# Landau parameters from spin-rotation-invariant slave bosons

The effective mass $m^*/m$ and the Landau parameters $F_0^s$ and $F_0^a$ of a Fermi liquid fix its specific heat, its charge response and its spin susceptibility. We derive all three for the half-filled Hubbard model by writing the electron with auxiliary bosons, finding the saddle point, and expanding the energy to second order about it. At each prompt marked **Predict**, settle on an answer before reading on.

## 1. Model and premises

The Hubbard Hamiltonian on a lattice of $\mathcal N$ equivalent sites is

$$H=\sum_{i\ne j,\,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

The hopping gives band energies $\varepsilon_{\mathbf k}$ with a density of states $\rho(\varepsilon)$ per site and per spin, normalized to one. Energies and response functions are taken per site. The premises are these:

1. The interaction is repulsive, $U\ge0$. The reference state is uniform and paramagnetic, with one electron per site.
2. The density of states is symmetric, $\rho(\varepsilon)=\rho(-\varepsilon)$, and is smooth and nonzero near $\varepsilon=0$. The Fermi level of the half-filled band is therefore at zero.
3. The bosons are treated at their saddle point, and responses follow from the Gaussian (second-order) expansion about it. The contribution of boson fluctuations to the free energy itself is omitted.
4. Responses are taken at zero temperature, with the frequency set to zero before the wave vector goes to zero. The specific heat is taken to first order in the temperature.
5. A magnetic field couples to the spin with a $g$ factor of 2 and has no orbital coupling.

A sixth premise, the form of the hopping operator, is stated in Section 3. The band enters the results through two quantities, both counted for the two spins together:

$$N_0=2\rho(0),\qquad \varepsilon_0=2\int_{-\infty}^{0}\varepsilon\,\rho(\varepsilon)\,d\varepsilon<0. \tag{1}$$

These are the density of states at the Fermi level and the kinetic energy per site at $U=0$. From them we define

$$p=2|\varepsilon_0|N_0,\qquad U_c=8|\varepsilon_0|,\qquad u=U/U_c. \tag{2}$$

Rescaling all band energies changes $|\varepsilon_0|$ and $N_0$ by reciprocal factors, so $p$ depends on the shape of the band and is independent of its width.

## 2. A representation without a spin axis

Work on one site and drop its index. Introduce a fermion doublet $f_\alpha$, a boson $e$ that marks the empty site, and a boson $d$ that marks the doubly occupied site. The singly occupied site will be one fermion together with one boson.

> **Predict.** The singly occupied site must have total spin 1/2. Which spins may its boson carry, and how many components does that make?

A spin-1/2 fermion combines to total spin 1/2 with a boson of spin 0 or of spin 1. We keep both, a scalar $b_0$ and a vector $\mathbf b=(b_1,b_2,b_3)$, which makes four components. With the unit matrix $\tau_0$ and the Pauli matrices $\boldsymbol\tau$, collect them in the matrix

$$B_{\sigma\alpha}=\frac1{\sqrt2}\sum_{\mu=0}^{3}(\tau_\mu)_{\sigma\alpha}\,b_\mu .$$

The first index is the spin of the electron and the second is the index of the fermion. We write $B^\dagger_{\sigma\alpha}$ for the adjoint of the operator $B_{\sigma\alpha}$. The completeness relation $\sum_\mu(\tau_\mu)_{\sigma\alpha}(\tau_\mu)_{\beta\sigma'}=2\delta_{\sigma\sigma'}\delta_{\alpha\beta}$ gives $[B_{\sigma\alpha},B^\dagger_{\sigma'\beta}]=\delta_{\sigma\sigma'}\delta_{\alpha\beta}$, so the four entries are independent bosons. The normalized states of the site are

$$|0\rangle=e^\dagger|\mathrm{vac}\rangle,\qquad |\sigma\rangle=\frac1{\sqrt2}\sum_\alpha B^\dagger_{\sigma\alpha}f^\dagger_\alpha|\mathrm{vac}\rangle,\qquad |2\rangle=d^\dagger f^\dagger_\uparrow f^\dagger_\downarrow|\mathrm{vac}\rangle .$$

They are selected from the enlarged space by the constraints

$$N_b\equiv e^\dagger e+\sum_\mu b^\dagger_\mu b_\mu+d^\dagger d=1, \tag{3}$$

$$f^\dagger_\alpha f_\beta=\sum_\sigma B^\dagger_{\sigma\beta}B_{\sigma\alpha}+\delta_{\alpha\beta}\,d^\dagger d. \tag{4}$$

Equation (3) leaves one boson on the site. The trace of (4) attaches no fermion to $e$, one to $B$ and two to $d$. Among the eight states with one $B$ boson and one fermion, the traceless part of (4) keeps those in which the fermion forms a singlet with the second index of $B$. These are the two states $|\sigma\rangle$, so four states remain in all.

Acting on the four states shows that the local observables are

$$n_\uparrow n_\downarrow=d^\dagger d,\qquad c^\dagger_\sigma c_{\sigma'}=\sum_\alpha B^\dagger_{\sigma\alpha}B_{\sigma'\alpha}+\delta_{\sigma\sigma'}\,d^\dagger d. \tag{5}$$

The interaction has thus become quadratic in the bosons.

## 3. The electron operator

Removing an electron turns a singly occupied site into an empty one, or a doubly occupied site into a singly occupied one. Let $\eta=i\tau_2$ be the antisymmetric matrix with $\eta_{\uparrow\downarrow}=1$, and define $\tilde B_{\sigma\alpha}=\sum_{\sigma'\beta}\eta_{\sigma\sigma'}\eta_{\alpha\beta}B^\dagger_{\sigma'\beta}$. Both processes are then contained in

$$c_\sigma=\sum_\alpha Z_{\sigma\alpha}f_\alpha,\qquad Z_{\sigma\alpha}=\frac1{\sqrt2}\left(e^\dagger B_{\sigma\alpha}+\tilde B_{\sigma\alpha}\,d\right). \tag{6}$$

The first term takes $|\sigma'\rangle$ to $\delta_{\sigma\sigma'}|0\rangle$, because the sum over $\alpha$ gives a 2 that cancels the two factors $1/\sqrt2$. The second takes $|2\rangle$ to $\sum_{\sigma'}\eta_{\sigma\sigma'}|\sigma'\rangle$, because $f_\alpha f^\dagger_\uparrow f^\dagger_\downarrow|\mathrm{vac}\rangle=\sum_\beta\eta_{\alpha\beta}f^\dagger_\beta|\mathrm{vac}\rangle$ and $\eta^T\eta=1$. These are the matrix elements of $c_\sigma$.

> **Predict.** At $U=0$ each of the four states has probability 1/4. Replace the bosons by the numbers $e=d=1/2$ and $B=\tilde B=\tau_0/2$. Does (6) give back the free hopping amplitude?

It gives $Z=\tau_0/(2\sqrt2)$, so the hopping is multiplied by 1/8. We can repair this without changing any physical matrix element. Each term of (6) first removes the single boson of the site, so an operator placed between the two boson factors acts on the boson vacuum. Any normal-ordered function that equals the unit matrix there may be inserted. Our sixth premise is the choice

$$Z_{\sigma\alpha}=\frac1{\sqrt2}\sum_{\sigma'}\left(e^\dagger G_{\sigma\sigma'}B_{\sigma'\alpha}+\tilde B_{\sigma'\alpha}G_{\sigma\sigma'}\,d\right),$$

$$G=(1+N_b)^{1/2}\,(1-d^\dagger d-BB^\dagger)^{-1/2}\,(1-e^\dagger e-\tilde B\tilde B^\dagger)^{-1/2}, \tag{7}$$

with matrix products and normal ordering understood. For the free values above, each of the three factors of $G$ equals $\sqrt2$. Then $Z=\tau_0$, and the free band is recovered.

## 4. Static fields and the choice of gauge

Now let the bosons be static, uniform complex numbers. The representation has a gauge freedom: the electron operator is unchanged if all bosons are multiplied by a common phase. It is also unchanged under

$$f\to Vf,\qquad B\to BV^\dagger,\qquad d\to d/\det V$$

for any unitary $2\times2$ matrix $V$, since then $\tilde B\to\tilde BV^\dagger\det V$.

> **Predict.** Six complex bosons have six phases. How many can the gauge freedom remove?

The common phase and the four parameters of $V$ remove five. Use the common phase to make $e$ real and non-negative. Then use the polar decomposition of $B$ to choose $V$ so that $B$ is Hermitian with non-negative eigenvalues, which makes all $b_\mu$ real. One phase is left, and we write the double-occupancy field as $d\exp(i\varphi)$ with $d\ge0$. In this gauge

$$B=\frac{b_0+\mathbf b\cdot\boldsymbol\tau}{\sqrt2},\qquad \tilde B=\frac{b_0-\mathbf b\cdot\boldsymbol\tau}{\sqrt2}.$$

Both matrices are diagonal when the spin is quantized along $\mathbf b$. The eigenvalues of $B$ are $b_\pm=(b_0\pm|\mathbf b|)/\sqrt2$, and $\tilde B$ has the same two in reverse order. By (4) and (5), fermions and electrons have the same density matrix $B^2+d^2$. Its eigenvalues and the spin polarization are

$$n_\pm=b_\pm^2+d^2,\qquad \mathbf s=\operatorname{tr}(\boldsymbol\tau B^2)=2b_0\mathbf b,\qquad s=|\mathbf s|=n_+-n_- .$$

Constraint (3) reads $e^2+b_+^2+b_-^2+d^2=1$. The three factors of $G$ therefore have the eigenvalues $\sqrt2$, $(1-n_\pm)^{-1/2}$ and $n_\pm^{-1/2}$. The hopping of the fermions is multiplied by the matrix $Z^\dagger Z$, whose eigenvalues are

$$q_\pm=\frac{|e\,b_\pm+d\exp(i\varphi)\,b_\mp|^2}{n_\pm(1-n_\pm)}. \tag{8}$$

The direction of $\mathbf b$ has dropped out of (8). The three components of the spin polarization will therefore have the same stiffness.

## 5. Eliminating the fermions

We satisfy (3) by our choice of variables below, and enforce (4) with a Hermitian matrix of Lagrange multipliers. Take this matrix diagonal in the same basis as $B$, with eigenvalues $\lambda_\pm$. The fermion density matrix is then diagonal too, so the off-diagonal constraints hold. The fermions have energies $E_{\mathbf k\pm}=q_\pm\varepsilon_{\mathbf k}+\lambda_\pm$, and filling the negative levels gives

$$\mathcal E=\sum_\pm\left[w(q_\pm,\lambda_\pm)-\lambda_\pm n_\pm\right]+Ud^2,\qquad w(q,\lambda)=\int_{-\infty}^{-\lambda/q}(q\varepsilon+\lambda)\,\rho(\varepsilon)\,d\varepsilon .$$

A chemical potential and a magnetic field couple to the bosons through (5), and will be added in Section 9.

> **Predict.** What is left of $w-\lambda n$ when it is made stationary in $\lambda$?

The condition $\partial w/\partial\lambda=n$ says that the levels below $\varepsilon_F=-\lambda/q$ hold $n$ particles. The terms proportional to $\lambda$ then cancel, and what is left is $q$ times the kinetic energy of one spin species in the bare band:

$$w-\lambda n=qK(n),\qquad K(n)=\int_{-\infty}^{\varepsilon_F(n)}\varepsilon\,\rho(\varepsilon)\,d\varepsilon .$$

Since $dn=\rho(\varepsilon_F)\,d\varepsilon_F$, we have $K'=\varepsilon_F$ and $K''=1/\rho(\varepsilon_F)$. Premise 2 gives $K(1-n)=K(n)$, so that

$$K\left(\tfrac12+y\right)=\frac{\varepsilon_0}{2}+\frac{y^2}{N_0}+O(y^4). \tag{9}$$

Because $K$ is negative, the energy is lowest when $q_\pm$ is largest, which by (8) occurs at $\varphi=0$. The energy is even in $\varphi$, so $\varphi$ does not mix with the other fields at second order. We set it to zero.

The remaining amplitudes are described by $\mathbf s$, by the probability $x=e^2+d^2$ that a site is empty or doubly occupied, and by the excess density $\nu=n_++n_--1=d^2-e^2$. With (3),

$$e^2=\frac{x-\nu}{2},\qquad d^2=\frac{x+\nu}{2},\qquad b_\pm^2=\frac{1-x\pm s}{2},\qquad n_\pm=\frac{1+\nu\pm s}{2}.$$

The energy becomes

$$\mathcal E(x,\nu,s)=q_+K(n_+)+q_-K(n_-)+\frac U2(x+\nu). \tag{10}$$

## 6. The saddle point and the effective mass

At $\nu=s=0$ we have $e=d=\sqrt{x/2}$, $b_\pm=\sqrt{(1-x)/2}$ and $n_\pm=1/2$. Equation (8) gives $q_\pm=4x(1-x)$, and (10) becomes

$$\mathcal E(x,0,0)=-4|\varepsilon_0|\,x(1-x)+\frac U2x .$$

> **Predict.** The first term favors $x=1/2$ and the second favors $x=0$. At what $U$ does the minimum reach $x=0$?

The derivative $-4|\varepsilon_0|(1-2x)+U/2$ vanishes when $1-2x=U/(8|\varepsilon_0|)=u$. Hence the saddle point is

$$x_0=\frac{1-u}{2},\qquad q_0=4x_0(1-x_0)=1-u^2,\qquad \mathcal E_0=-|\varepsilon_0|(1-u)^2 . \tag{11}$$

The minimum reaches $x=0$ at $U=U_c$. There the double occupancy $d^2=(1-u)/4$ and the hopping factor vanish together, which is the Brinkman–Rice transition. From here on we take $0\le u<1$, so that $e$, $d$ and $b_0$ are positive.

At half filling $\varepsilon_F=0$, so $\lambda_\pm=0$ and the quasiparticle energies are $E_{\mathbf k}=q_0\varepsilon_{\mathbf k}$. Define $m^*/m$ as the ratio of the bare Fermi velocity to the quasiparticle Fermi velocity. This ratio and the quasiparticle density of states for both spins are

$$\frac{m^*}{m}=\frac1{1-u^2},\qquad N^*=\frac{N_0}{1-u^2}. \tag{12}$$

## 7. The structure of the Gaussian fluctuations

A static fluctuation with wave vector $\mathbf Q$ scatters fermions from $\mathbf k$ to $\mathbf k+\mathbf Q$. In second-order perturbation theory, a modulation of the multipliers enters through the Lindhard function

$$\Pi(\mathbf Q)=\frac2{\mathcal N}\sum_{\mathbf k}\frac{\theta(-E_{\mathbf k})-\theta(-E_{\mathbf k+\mathbf Q})}{E_{\mathbf k+\mathbf Q}-E_{\mathbf k}},$$

where $\theta$ is the step function. As $\mathbf Q\to0$ the quotient becomes $\delta(E_{\mathbf k})$, and $\Pi\to N^*$. The uniform calculation gives the same coefficient, since $-2\,\partial^2w/\partial\lambda^2=2\rho(0)/q_0=N^*$ at $\lambda=0$.

A modulation of $Z$ enters the same sum with a vertex that tends to a multiple of $\varepsilon_{\mathbf k}$, which vanishes on the Fermi surface. Its other contributions are sums over occupied states and are continuous in $\mathbf Q$. The static Gaussian kernel at $\mathbf Q\to0$ is therefore the matrix of second derivatives of the uniform energy.

Integrating a variable out of a Gaussian integral amounts to setting it to its stationary value, up to a factor independent of the sources. This has been done for the multipliers and for $\varphi$. It remains to expand (10) in $\delta x=x-x_0$, $\nu$ and $\mathbf s$.

> **Predict.** Can $\delta x$ mix with $\nu$ or with $\mathbf s$ at second order? Look for symmetries of (10) before differentiating.

Reversing the sign of $s$ exchanges the two terms of the kinetic energy, so $\mathcal E$ is even in $s$. Reversing the sign of $\nu$ exchanges $e$ with $d$ and sends $n_\pm$ to $1-n_\mp$. This exchanges $q_+$ with $q_-$, and since $K(1-n)=K(n)$, the function $\mathcal E-U\nu/2$ is even in $\nu$.

All mixed second derivatives thus vanish at the saddle point. The optimal $x$ shifts at order $\nu^2$ and $s^2$, which changes the energy at fourth order. We may hold $x=x_0$ and treat the spin and charge channels separately.

## 8. The spin and charge stiffnesses

### Spin channel

Set $\nu=0$. Then $e=d=\sqrt{x/2}$ and $n_\pm(1-n_\pm)=(1-s^2)/4$. Using $(b_++b_-)^2=1-x+\sqrt{(1-x)^2-s^2}$ in (8), we find the same factor for both spins:

$$q_\pm=\frac{2x\left[1-x+\sqrt{(1-x)^2-s^2}\right]}{1-s^2}. \tag{13}$$

> **Predict.** At fixed $x=x_0$, the numerator falls with $s$ and the denominator falls too. Which effect wins at $u=0$, and which at $u>0$?

To second order, the square root is $1-x-s^2/[2(1-x)]$ and the inverse denominator is $1+s^2$. Therefore

$$q_\pm=4x(1-x)\left\{1+s^2\left[1-\frac1{4(1-x)^2}\right]\right\}+O(s^4).$$

At the saddle point $2(1-x_0)=1+u$, so the square bracket equals $1-1/(1+u)^2$. The two effects cancel at $u=0$. For $u>0$ the bracket is positive: at fixed $x=x_0$, a small polarization increases the hopping factor.

Polarization also costs band energy, because (9) with $y=\pm s/2$ gives $K(n_+)+K(n_-)=-|\varepsilon_0|+s^2/(2N_0)$. Multiply the two expansions and collect the terms in $s^2$:

$$\Delta\mathcal E_{\rm spin}=q_0s^2\left\{\frac1{2N_0}-|\varepsilon_0|\left[1-\frac1{(1+u)^2}\right]\right\}=\frac{s^2}{2N^*}\left\{1-p\left[1-\frac1{(1+u)^2}\right]\right\}. \tag{14}$$

The last step uses $q_0/N_0=1/N^*$ and $p=2|\varepsilon_0|N_0$.

### Charge channel

Set $s=0$. Now $b_\pm=\sqrt{(1-x)/2}$, $n_\pm(1-n_\pm)=(1-\nu^2)/4$ and $(e+d)^2=x+\sqrt{x^2-\nu^2}$. Equation (8) gives

$$q_\pm=\frac{2(1-x)\left[x+\sqrt{x^2-\nu^2}\right]}{1-\nu^2}. \tag{15}$$

> **Predict.** Compare (15) with (13). Can you write the charge stiffness without another expansion?

Equation (15) is (13) with $s\to\nu$ and $x\to1-x$. At the saddle point the second replacement is $u\to-u$, which leaves $q_0$ unchanged. The band energy is $-|\varepsilon_0|+\nu^2/(2N_0)$, of the same form as before. Apart from the linear term $U\nu/2$, the energy change is

$$\Delta\mathcal E_{\rm charge}=\frac{\nu^2}{2N^*}\left\{1+p\left[\frac1{(1-u)^2}-1\right]\right\}. \tag{16}$$

With $\partial^2\mathcal E/\partial x^2=8|\varepsilon_0|$, the complete Gaussian energy is

$$\mathcal E=\mathcal E_0+\frac U2\nu+4|\varepsilon_0|\,\delta x^2+\Delta\mathcal E_{\rm charge}+\Delta\mathcal E_{\rm spin}. \tag{17}$$

## 9. Reading off the Landau parameters

In Landau's theory, two quasiparticles with spins $\sigma,\sigma'=\pm1$ along a common axis interact with the energy $(f^s+\sigma\sigma'f^a)/\mathcal N$. Here a quasiparticle added at the Fermi surface has $\varepsilon_{\mathbf k}=0$, so it affects the others through $\nu$ and $s$, wherever on that surface it sits. Thus $f^s$ and $f^a$ are constants on the Fermi surface, and we define $F_0^{s,a}=N^*f^{s,a}$.

Shift the two Fermi surfaces so that their occupations change by $(\nu\pm s)/2$. With a density of states $N^*/2$ for each spin, filling the levels costs $(\nu^2+s^2)/(2N^*)$. The interaction adds $(f^s\nu^2+f^as^2)/2$. The second-order energy is then

$$\Delta\mathcal E=\frac{(1+F_0^s)\,\nu^2+(1+F_0^a)\,s^2}{2N^*}.$$

Comparison with (14) and (16) gives the result, valid under the six premises for $0\le u<1$:

$$\boxed{\;\frac{m^*}{m}=\frac1{1-u^2},\qquad F_0^s=p\left[\frac1{(1-u)^2}-1\right],\qquad F_0^a=-p\left[1-\frac1{(1+u)^2}\right]\;} \tag{18}$$

To obtain the responses, add $-\mu(1+\nu)-\mathbf h\cdot\mathbf s$ to (17) and minimize. Here $\mu$ is the chemical potential. The vector $\mathbf h$ points along the spin direction favored by a magnetic field $\mathcal H$ and has magnitude $\mu_0\mu_B\mathcal H$. Half filling corresponds to $\mu=U/2$, and

$$\frac{\partial\nu}{\partial\mu}=\frac{N^*}{1+F_0^s},\qquad \mathbf s=\frac{N^*}{1+F_0^a}\,\mathbf h. \tag{19}$$

> **Predict.** What should (18) give to first order in $U$?

First-order perturbation theory gives the interaction energy $Un_+n_-=U[(1+\nu)^2-s^2]/4$. This means $f^s=U/2$ and $f^a=-U/2$. Expanding (18) gives $F_0^s\simeq2pu$ and $F_0^a\simeq-2pu$, and by (2) we have $2pu=N_0U/2$. The two calculations agree in sign and in factor.

> **Predict.** As $u\to1$, $N^*$ diverges. Does the charge response diverge with it?

It vanishes, because $F_0^s$ grows as $(1-u)^{-2}$ while $N^*$ grows as $(1-u)^{-1}$. Inserting (12) and (18) into (19) gives

$$\frac{\partial\nu}{\partial\mu}=\frac{N_0(1-u)}{(1+u)\left[p+(1-p)(1-u)^2\right]},$$

which tends to zero as $N_0(1-u)/(2p)$. The metal becomes incompressible at the transition.

## 10. The Wilson ratio

At a low temperature $T$, the Sommerfeld expansion adds $-\pi^2k_B^2N^*T^2/6$ to the free energy. The bosons shift at order $T^2$, which changes the stationary free energy at order $T^4$. The specific heat is therefore $\gamma T$ with the coefficient given below. The magnetic moment per site is $\mu_Bs$, so (19) gives the spin susceptibility $\chi$ in SI units:

$$\gamma=\frac{\pi^2}{3}k_B^2N^*,\qquad \chi=\frac{\mu_0\mu_B^2N^*}{1+F_0^a}. \tag{20}$$

Write $\gamma_0$ and $\chi_0$ for the values at $U=0$. The Wilson ratio is the enhancement of $\chi$ divided by that of $\gamma$, and $N^*$ cancels from it:

$$R_W=\frac{\chi/\chi_0}{\gamma/\gamma_0}=\frac{\pi^2k_B^2}{3\mu_0\mu_B^2}\,\frac{\chi}{\gamma}=\frac1{1+F_0^a}=\frac1{1-p+p/(1+u)^2}. \tag{21}$$

> **Predict.** Does $R_W$ stay finite as $u\to1$? Does the answer depend on the shape of the band?

As $u$ rises from 0 to 1, $F_0^a$ falls monotonically from 0 to $-3p/4$. If $p<4/3$, the spin stiffness stays positive, and $R_W$ rises from 1 to the finite limit

$$\lim_{u\to1}R_W=\frac1{1-3p/4}. \tag{22}$$

In that case $\chi$ and $\gamma$ both diverge through the effective mass, while their ratio stays finite.

If $p>4/3$, then $1+F_0^a$ vanishes at $u=\sqrt{p/(p-1)}-1$, which is below 1. Beyond this point the paramagnetic saddle point is unstable against a uniform polarization, so (21) applies below it. At $p=4/3$ the zero falls at $u=1$.

Finally, (12) and (20) let us express the interaction through the specific heat:

$$u=\sqrt{1-\gamma_0/\gamma}. \tag{23}$$

For a given band, (21) and (23) fix $\chi$ as a function of $\gamma$ with no further parameter.

## 11. Illustration: susceptibility against specific heat in a model for LaNiO₃

To set up this comparison for LaNiO₃, we replace the compound by a model metal with one site per formula unit and one half-filled band. The density of states is assumed to be semi-elliptic,

$$\rho(\varepsilon)=\frac2{\pi D^2}\sqrt{D^2-\varepsilon^2},\qquad |\varepsilon|\le D,$$

with an assumed half-width $D$ of 1 eV. As the specific-heat coefficient we take a made-up reading of 15 mJ/(mol K²). All the numbers that follow belong to this model and are not properties of the compound.

Equations (1) and (2) give

$$N_0=\frac4{\pi D},\qquad \varepsilon_0=-\frac{4D}{3\pi},\qquad U_c=\frac{32D}{3\pi},\qquad p=\frac{32}{3\pi^2}.$$

Thus $N_0$ is 1.27 states per eV and site, $U_c$ is 3.40 eV, and $p$ is 1.08. Since $p<4/3$, the limit (22) applies, and it equals $1/(1-8/\pi^2)$, or 5.28. Multiplying (20) by Avogadro's constant at $U=0$ gives the molar band values: $\gamma_0$ is 3.00 mJ/(mol K²) and $\chi_0$ is 5.17 × 10⁻¹⁰ m³/mol.

> **Predict.** The reading exceeds $\gamma_0$ by a factor of 5.00. Is $\chi$ enhanced by more or by less than this? If the reading were doubled, would $\chi$ double?

Find $u$ from (23), the Landau parameters from (18), the Wilson ratio from (21) and the susceptibility from (20):

| Quantity | The reading | The reading doubled |
|---|---|---|
| $\gamma$ in mJ/(mol K²) | 15 | 30 |
| $m^*/m$ | 5.00 | 10.0 |
| $u$ | 0.894 | 0.949 |
| $U$ in eV | 3.04 | 3.22 |
| $F_0^s$ | 95.8 | 409 |
| $F_0^a$ | −0.780 | −0.796 |
| $R_W$ | 4.54 | 4.91 |
| $\chi$ in m³/mol | 1.17 × 10⁻⁸ | 2.54 × 10⁻⁸ |

For the original reading, the model's susceptibility is 22.7 times its band value. This is the product of the mass enhancement 5.00 and the Wilson ratio 4.54, so $\chi$ is enhanced more than $\gamma$. Doubling $\gamma$ multiplies $\chi$ by 2.16, which is more than 2 because $F_0^a$ becomes more negative. The Wilson ratio rises to 4.91 and remains below its limit of 5.28.

Inserting (12) and (18) into (19)–(21) gives the responses at any interaction strength, plotted here against $u$ for the semi-elliptic band with $p$ fixed at 1.08, each divided by its value at $U=0$. Toward the transition $\chi$ and $\gamma$ diverge together while $R_W$ approaches the finite limit 5.28, and the charge response falls toward zero. The vertical line marks the original reading, where $u$ is 0.894 and $R_W$ is already near its limit, so that further growth of $\chi$ comes mostly from the effective mass.

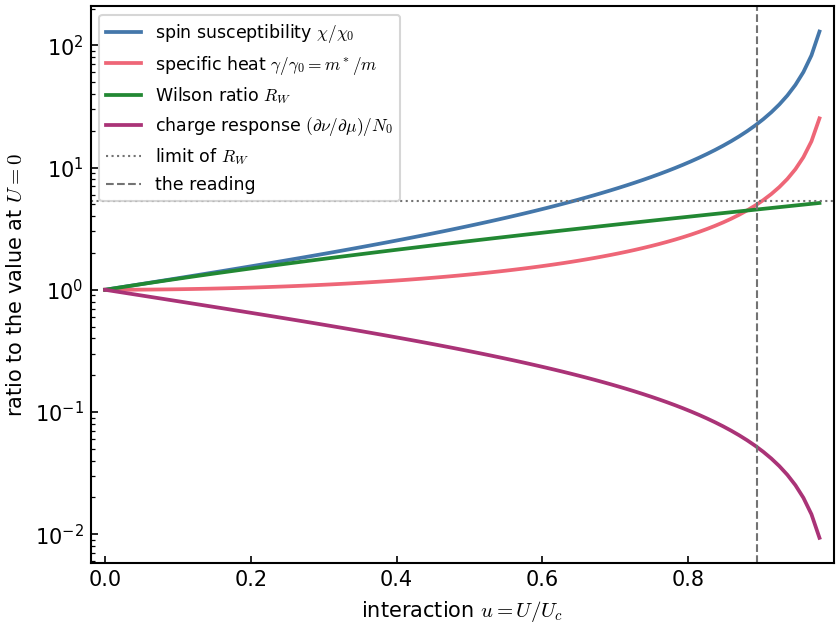

